Question

Why is the first overtone of an E mode A₁ + E and not E × E?

I am trying to assign symmetry species to the overtones of the ν₄ mode of NH₃, treating the molecule as a C₃ᵥ pyramid. The mode has species E, so for two quanta I expected E × E = A₁ + A₂ + E, which is four states. But a two-dimensional oscillator has three states with two quanta. The rule I am supposed to use for v quanta is

χᵥ(R) = ½[χ(R) χᵥ₋₁(R) + χ(Rᵛ)],

and it gives 2ν₄ = A₁ + E and 3ν₄ = A₁ + A₂ + E. How is this rule derived? Why is A₂ absent for two quanta and present for three? And how do these species fit with the vibrational angular momentum l?

Answer

The states with v quanta are made by applying v creation operators to the ground state, and these operators commute. The level therefore carries the symmetric part of the v-fold product of the mode's representation, of dimension v + 1, whereas the whole product has dimension 2ᵛ. Your rule is an identity for the trace on that symmetric part, and l labels a basis in which the rotations are diagonal.

1. Premises and conventions

(a) The molecule does not rotate, stays in one totally symmetric electronic state, and vibrates about a single equilibrium configuration with point group G. Tunnelling to other configurations is left out.

(b) The mode has two real, mass-weighted normal coordinates Q₁ and Q₂ with the same angular frequency ω. An operation R of G sends the column Q = (Q₁, Q₂) to D(R)Q, where the 2 × 2 matrices D(R) form a representation of G. Since R preserves the kinetic energy, each D(R) is real and orthogonal. The character of the mode is χ(R) = tr D(R).

(c) All other modes are in their ground states. The ground state of each is a Gaussian in the sum of the squares of its coordinates, which an orthogonal matrix leaves unchanged. These modes thus contribute a factor 1 to every character and can be omitted.

(d) The mode is harmonic; a perturbation is added in section 7. With the dimensionless variables qⱼ = √(ω/ħ) Qⱼ and pⱼ = −i ∂/∂qⱼ, the Hamiltonian is

H₀ = ½ħω(p₁² + p₂² + q₁² + q₂²).   (1)

Operations are active, and they act on wave functions by

[U(R)ψ](q) = ψ(D(R)⁻¹q).   (2)

The inverse in (2) ensures that U(R)U(S) = U(RS). Because D(R) is orthogonal, U(R) is unitary and commutes with H₀, so it maps each energy level onto itself. The quantity we want is χᵥ(R), the trace of U(R) on the level with v quanta.

2. How the states transform

Define aⱼ = (qⱼ + ipⱼ)/√2 and aⱼ† = (qⱼ − ipⱼ)/√2. They satisfy [aⱼ, aₘ†] = δⱼₘ, and the two creation operators commute with each other. Equation (1) becomes H₀ = ħω(N + 1), with N = a₁†a₁ + a₂†a₂. The level N = v has energy ħω(v + 1) and the orthonormal basis

(a₁†)ᵛ⁻ᵏ (a₂†)ᵏ |0⟩ / √[(v − k)! k!],   k = 0, 1, …, v.   (3)

It thus contains v + 1 states. In polar coordinates, q₁ = ρ cos φ and q₂ = ρ sin φ, the ground state |0⟩ has the wave function exp(−ρ²/2)/√π. This depends on ρ alone, so U(R)|0⟩ = |0⟩.

Now apply (2) to the operators, writing U and D for U(R) and D(R). The inverse of D is its transpose, so U qⱼ U⁻¹ = Σₘ qₘ Dₘⱼ. The chain rule gives the same law for the derivatives, U pⱼ U⁻¹ = Σₘ pₘ Dₘⱼ. Combining the two,

U aⱼ† U⁻¹ = Σₘ aₘ† Dₘⱼ.   (4)

To find the action of U on a state (3), insert U⁻¹U between all the factors and use U|0⟩ = |0⟩. Each creation operator is then replaced by the combination (4). The level therefore transforms as the homogeneous polynomials of degree v in two commuting variables. This representation is what is meant by the symmetric v-th power of D.

For v = 2 this identifies your missing state. The full product of two copies of D has four basis vectors eⱼ ⊗ eₘ. Three combinations are symmetric under exchange of the factors. The fourth is e₁ ⊗ e₂ − e₂ ⊗ e₁, which R multiplies by D₁₁D₂₂ − D₁₂D₂₁ = det D. Its counterpart in the oscillator is

(a₁†a₂† − a₂†a₁†)|0⟩ = 0,

so there is no such state. The two-quantum level is the full product with the one-dimensional representation det D removed.

3. The character and the recursion

Fix one operation R. A trace does not depend on the basis, so we may choose the basis to suit this R. A real orthogonal matrix is unitary and hence has two orthonormal complex eigenvectors. Call them u and w, with eigenvalues α and β, and form

A† = u₁a₁† + u₂a₂†,   B† = w₁a₁† + w₂a₂†.

Equation (4) gives U A† U⁻¹ = Σₘ aₘ† (Du)ₘ = αA†, and likewise U B† U⁻¹ = βB†. The change from a₁†, a₂† to A†, B† is invertible, so the v + 1 states (A†)ᵛ⁻ᵏ(B†)ᵏ|0⟩ are another basis of the level. Each is an eigenvector of U with eigenvalue αᵛ⁻ᵏβᵏ. The trace is the sum of the eigenvalues:

χᵥ(R) = αᵛ + αᵛ⁻¹β + … + αβᵛ⁻¹ + βᵛ.   (5)

In particular χ₀(R) = 1 and χ₁(R) = α + β = χ(R).

For v ≥ 1, write (5) for v − 1 and multiply it by α. This reproduces every term of χᵥ except the last. Multiplying by β instead reproduces every term except the first:

α χᵥ₋₁(R) = χᵥ(R) − βᵛ,
β χᵥ₋₁(R) = χᵥ(R) − αᵛ.

Adding these two lines gives

χ(R) χᵥ₋₁(R) = 2χᵥ(R) − (αᵛ + βᵛ).

Since D is a representation, D(Rᵛ) = D(R)ᵛ. That matrix has eigenvalues αᵛ and βᵛ, so the last bracket is χ(Rᵛ). Solving for χᵥ,

χᵥ(R) = ½[χ(R) χᵥ₋₁(R) + χ(Rᵛ)],   v ≥ 1,   χ₀(R) = 1.   (6)

This is your rule. The eigenvectors have dropped out, so the characters of the mode and the powers of the group elements suffice to apply it. It holds for any point group under premises (a) to (d). The double degeneracy entered in (5), where D(R) has two eigenvalues.

4. Closed forms

The first column of a real orthogonal 2 × 2 matrix is a unit vector (cos θ, sin θ). The second is a unit vector perpendicular to it, ±(−sin θ, cos θ). The upper sign gives a rotation by θ, with determinant +1, and the lower sign a reflection in a line, with determinant −1. These words describe the action in the (q₁, q₂) plane; for a rotation the angle is fixed up to sign by χ(R) = 2 cos θ.

For a rotation the eigenvalues are α = exp(iθ) and β = exp(−iθ), and (5) reads

χᵥ = exp(ivθ) + exp(i(v − 2)θ) + … + exp(−ivθ).

Multiply by exp(iθ) − exp(−iθ) = 2i sin θ. The inner terms cancel in pairs and leave exp(i(v + 1)θ) − exp(−i(v + 1)θ) = 2i sin((v + 1)θ). Hence

χᵥ = sin((v + 1)θ) / sin θ   (rotation, sin θ ≠ 0).   (7)

At θ = 0 the sum gives v + 1, and at θ = π it gives (−1)ᵛ(v + 1). These are also the limits of (7).

The curve for two quanta, χ₂, lies exactly one unit below the character of the full product, χ² = 4 cos²θ, at every angle, because the missing antisymmetric state would contribute det D = 1. The plot shows χ² and the characters (7) for v = 1, 2 and 3 against the rotation angle θ. These three start at the number of states, v + 1, and at the marked threefold rotation, θ = 2π/3, they take the values −1, 0 and 1 respectively.

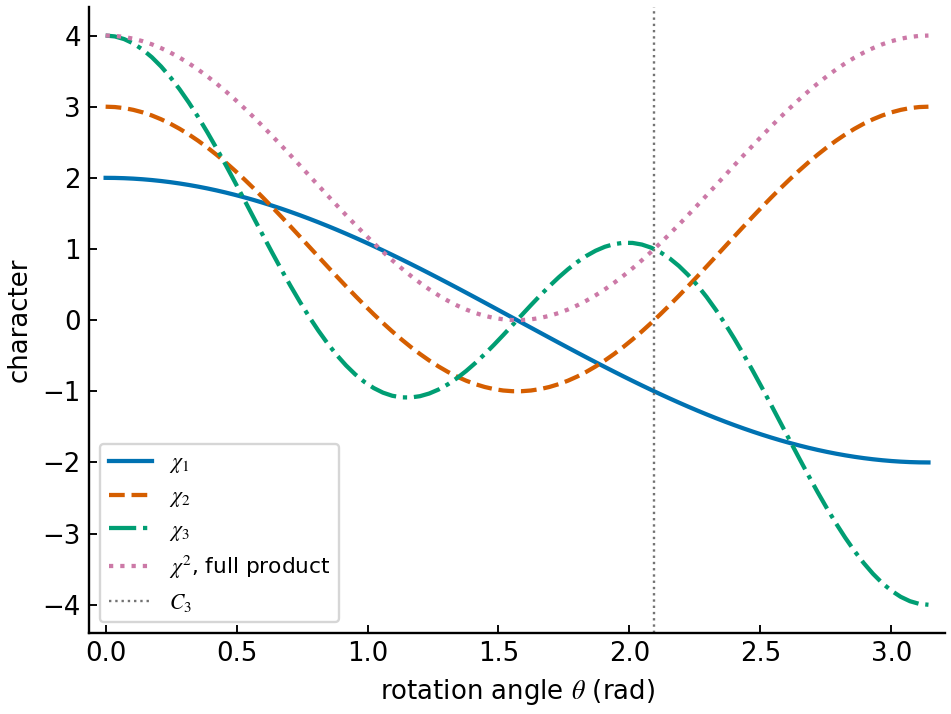

For a reflection the eigenvalues are α = 1 and β = −1. The sum (5) is then 1 − 1 + 1 − …, with v + 1 terms:

χᵥ = ½[1 + (−1)ᵛ]   (reflection).   (8)

5. Vibrational angular momentum

Define the vibrational angular momentum, in units of ħ, as the generator of rotations in the plane of the two coordinates:

L = q₁p₂ − q₂p₁ = −i ∂/∂φ = −i(a₁†a₂ − a₂†a₁).

Introduce the circular creation operators b₊† = (a₁† + ia₂†)/√2 and b₋† = (a₁† − ia₂†)/√2. This is a unitary change of basis, so they and their adjoints obey the commutation rules of two independent oscillators. Multiplying out gives b₊†b₊ = ½(N + L) and b₋†b₋ = ½(N − L), that is,

N = b₊†b₊ + b₋†b₋,   L = b₊†b₊ − b₋†b₋.   (9)

The common eigenstates of N and L, with their phases fixed by this definition, are

|v, l⟩ = (b₊†)^n₊ (b₋†)^n₋ |0⟩ / √(n₊! n₋!),   (10)

where v = n₊ + n₋ and l = n₊ − n₋. At fixed v the number n₋ runs from 0 to v, and l = v − 2n₋. The v + 1 states therefore carry

l = v, v − 2, …, −v,

each value occurring once.

By (2), a rotation by θ turns ψ(ρ, φ) into ψ(ρ, φ − θ), so its operator is exp(−iθL). The reflection q₂ → −q₂ changes the sign of a₂† and leaves a₁† alone, so it exchanges b₊† and b₋†. Thus

rotation by θ:   |v, l⟩ → exp(−ilθ) |v, l⟩,
reflection q₂ → −q₂:   |v, l⟩ → |v, −l⟩.   (11)

Each term of the sum that led to (7) is thus the phase factor of one value of l. For the reflection, a state with l ≠ 0 is sent to a different state and adds nothing to the trace. The state l = 0 adds 1, and it exists when v is even, in agreement with (8).

6. The E modes of a C₃ᵥ pyramid

The group has six elements in three classes: the identity I, two threefold rotations C₃ and three mirror planes σ. Its characters are

        I    2C₃   3σ
A₁      1     1     1
A₂      1     1    −1
E       2    −1     0

By the orthogonality of characters, a representation with characters (X, Y, Z) on these classes contains the three species with multiplicities

n(A₁) = (X + 2Y + 3Z)/6,
n(A₂) = (X + 2Y − 3Z)/6,
n(E) = (X − Y)/3.   (12)

Take as the model of NH₃ a pyramid with the nitrogen atom on the threefold axis and one hydrogen atom in each mirror plane. The operations I, C₃ and σ leave 4, 1 and 2 atoms in place. Each such atom contributes the trace of the spatial operation, which is 3, 0 and 1 respectively. The Cartesian displacements thus have characters (12, 0, 2). Subtracting the translations, (3, 0, 1), and the rotations, (3, 0, −1), leaves (6, 0, 2), which (12) reduces to 2A₁ + 2E. Let ν₄ denote one of the two E pairs.

For this pair, D(C₃) has trace −1. A reflection has trace 0, so D(C₃) is a rotation with cos θ = −½, that is, θ = ±2π/3. The matrix D(σ) has trace 0 and its square is the identity. A rotation with trace 0 is a quarter turn, whose square is minus the identity, so D(σ) is a reflection. Choose the q₁ axis along the mirror line of one of the three reflections, so that (11) applies to it. The determinants on the three classes are (1, 1, −1). The representation det D removed in section 2 is therefore A₂.

Now use (6). The square of C₃ is the other threefold rotation, and σ² = I. For v = 2,

χ₂(I) = ½[2·2 + 2] = 3,
χ₂(C₃) = ½[(−1)(−1) + (−1)] = 0,
χ₂(σ) = ½[0·0 + 2] = 1.

For v = 3 we need C₃³ = I and σ³ = σ:

χ₃(I) = ½[2·3 + 2] = 4,
χ₃(C₃) = ½[(−1)·0 + 2] = 1,
χ₃(σ) = ½[0·1 + 0] = 0.

Inserting (3, 0, 1) and (4, 1, 0) in (12) gives

2ν₄ = A₁ + E,   3ν₄ = A₁ + A₂ + E.

For general v, equation (7) with θ = 2π/3 gives χᵥ(C₃) = 1, −1, 0 when v leaves the remainder 0, 1, 2 on division by 3. Together with (8) and (12) this yields

v    characters     |l|           species
0    (1, 1, 1)      0             A₁
1    (2, −1, 0)     1             E
2    (3, 0, 1)      0, 2          A₁ + E
3    (4, 1, 0)      1, 3          A₁ + A₂ + E
4    (5, −1, 1)     0, 2, 4       A₁ + 2E
5    (6, 0, 0)      1, 3, 5       A₁ + A₂ + 2E
6    (7, 1, 1)      0, 2, 4, 6    2A₁ + A₂ + 2E

Equation (11) also tells us which states belong to which species, because one threefold rotation and one reflection generate the group. A state with l = 0 is unchanged by both, so it is A₁. For l > 0 the pair |v, l⟩, |v, −l⟩ is mapped into itself, with characters (2, 2 cos(2πl/3), 0). If l is not a multiple of 3, these are (2, −1, 0) and the pair is E. If l is a multiple of 3, they are (2, 2, 0) and the pair reduces to

A₁:  (|v, l⟩ + |v, −l⟩)/√2,
A₂:  (|v, l⟩ − |v, −l⟩)/√2.   (13)

An A₂ state thus needs |l| to be a nonzero multiple of 3. Since |l| ≤ v, the first one appears at v = 3.

Its wave function follows from b₊† = ½(q₁ + iq₂ − ∂/∂q₁ − i ∂/∂q₂). The derivative part of this operator annihilates any power of q₁ + iq₂, so on such a power times the Gaussian, b₊† acts as multiplication by q₁ + iq₂ = ρ exp(iφ). With the conjugate statement for b₋†, the states |3, ±3⟩ are ρ³ exp(±3iφ) exp(−ρ²/2)/√(6π). Apart from constant factors and the Gaussian, the combinations (13) are

A₁:  ρ³ cos 3φ = q₁³ − 3q₁q₂²,
A₂:  ρ³ sin 3φ = 3q₁²q₂ − q₂³.

7. Splittings and selection rules

Add a Hermitian perturbation W that commutes with every U(R) of C₃ᵥ. By Schur's lemma it has no matrix elements between different species, and each E pair remains degenerate. In first order, 2ν₄ therefore splits into at most two levels and 3ν₄ into at most three.

Inserting W = U†WU for the rotation by 2π/3 and using (11) gives

⟨v′, l′|W|v, l⟩ = exp(2πi(l′ − l)/3) ⟨v′, l′|W|v, l⟩.

The element vanishes unless l′ − l is a multiple of 3. Within one level l′ − l is also even, so it must be a multiple of 6. By (13), the first-order energy difference between A₁ and A₂ at v = 3 is 2⟨3, 3|W|3, −3⟩; this element is real because W is Hermitian and commutes with the reflection. Each circular ladder operator changes l by one unit, so a term that splits this pair in first order must contain at least six of them.

The electric dipole moment is a polar vector and transforms like the translations, with characters (3, 0, 1). Its component along the axis is A₁ and its two perpendicular components form E. Acting on the A₁ ground state, these components produce functions of species A₁ and E, which are orthogonal to every A₂ state. Under premise (a), dipole transitions from the ground state to A₂ levels are thus forbidden. Symmetry allows A₁ levels through the axial component and E levels through the perpendicular ones.

8. Numerical illustration for ν₄ of NH₃

Model the levels v ≤ 4 by the following operator, whose eigenvalues are energies above the ground state divided by hc:

M = ν̃N + xN² + gL² + d(T + T†),   T = (b₊†)³(b₋)³.   (14)

Take the assumed parameters ν̃ = 1600 cm⁻¹, x = −10 cm⁻¹, g = 4 cm⁻¹ and d = 0.5 cm⁻¹. The numbers that follow belong to this model and are not measured properties of ammonia.

The operator M has C₃ᵥ symmetry. By (11), N and L² are unchanged by rotations and reflections. The operator T keeps v fixed and raises l by 6, so a rotation multiplies it by exp(−6iθ), which is 1 for θ = 2π/3. The reflection exchanges T and T†, leaving their sum unchanged.

From (10) and the ladder rules,

T|v, l⟩ = √[(n₊ + 1)(n₊ + 2)(n₊ + 3) n₋(n₋ − 1)(n₋ − 2)] |v, l + 6⟩.

This vanishes for n₋ < 3, and T† likewise gives zero for n₊ < 3. All states with v ≤ 2, as well as |3, ±1⟩ and |4, 0⟩, are therefore eigenstates of M with eigenvalue ν̃v + xv² + gl².

For v = 3 we have T|3, −3⟩ = 6|3, 3⟩. The combinations (13) then diagonalise M, with eigenvalues 3ν̃ + 9x + 9g + 6d for A₁ and 3ν̃ + 9x + 9g − 6d for A₂.

For v = 4 we have T|4, −2⟩ = 12|4, 4⟩ and T|4, −4⟩ = 12|4, 2⟩, so the two E pairs mix. On the states |4, 4⟩, |4, −2⟩, and equally on |4, −4⟩, |4, 2⟩, the operator M is 4ν̃ + 16x plus the matrix

[ 16g   12d ]
[ 12d    4g ]

Its eigenvalues are 10g ± 6√(g² + 4d²). Each occurs in both blocks, which gives the degeneracy of the two E levels. The upper eigenvector is (cos γ, sin γ), with tan 2γ = 2d/g and 0 < γ < π/4. The upper level thus contains |l| = 2 with the weight sin²γ, here 1.5 percent, and the lower level contains |l| = 4 with the same weight.

The levels of the model, with the dipole component that symmetry allows from the ground state, are

v    |l|         species    level in cm⁻¹    component
1    1           E          1594.0           perpendicular
2    0           A₁         3160.0           axial
2    2           E          3176.0           perpendicular
3    1           E          4714.0           perpendicular
3    3           A₂         4743.0           none
3    3           A₁         4749.0           axial
4    0           A₁         6240.0           axial
4    mainly 2    E          6255.3           perpendicular
4    mainly 4    E          6304.7           perpendicular

The three states of 2ν₄ form an A₁ level and an E level separated by 4g = 16.0 cm⁻¹. The four states of 3ν₄ form an E level and an A₁, A₂ pair split by 12d = 6.0 cm⁻¹. The lower member of that pair, at 4743.0 cm⁻¹, is the A₂ state, and its dipole matrix element with the ground state is zero.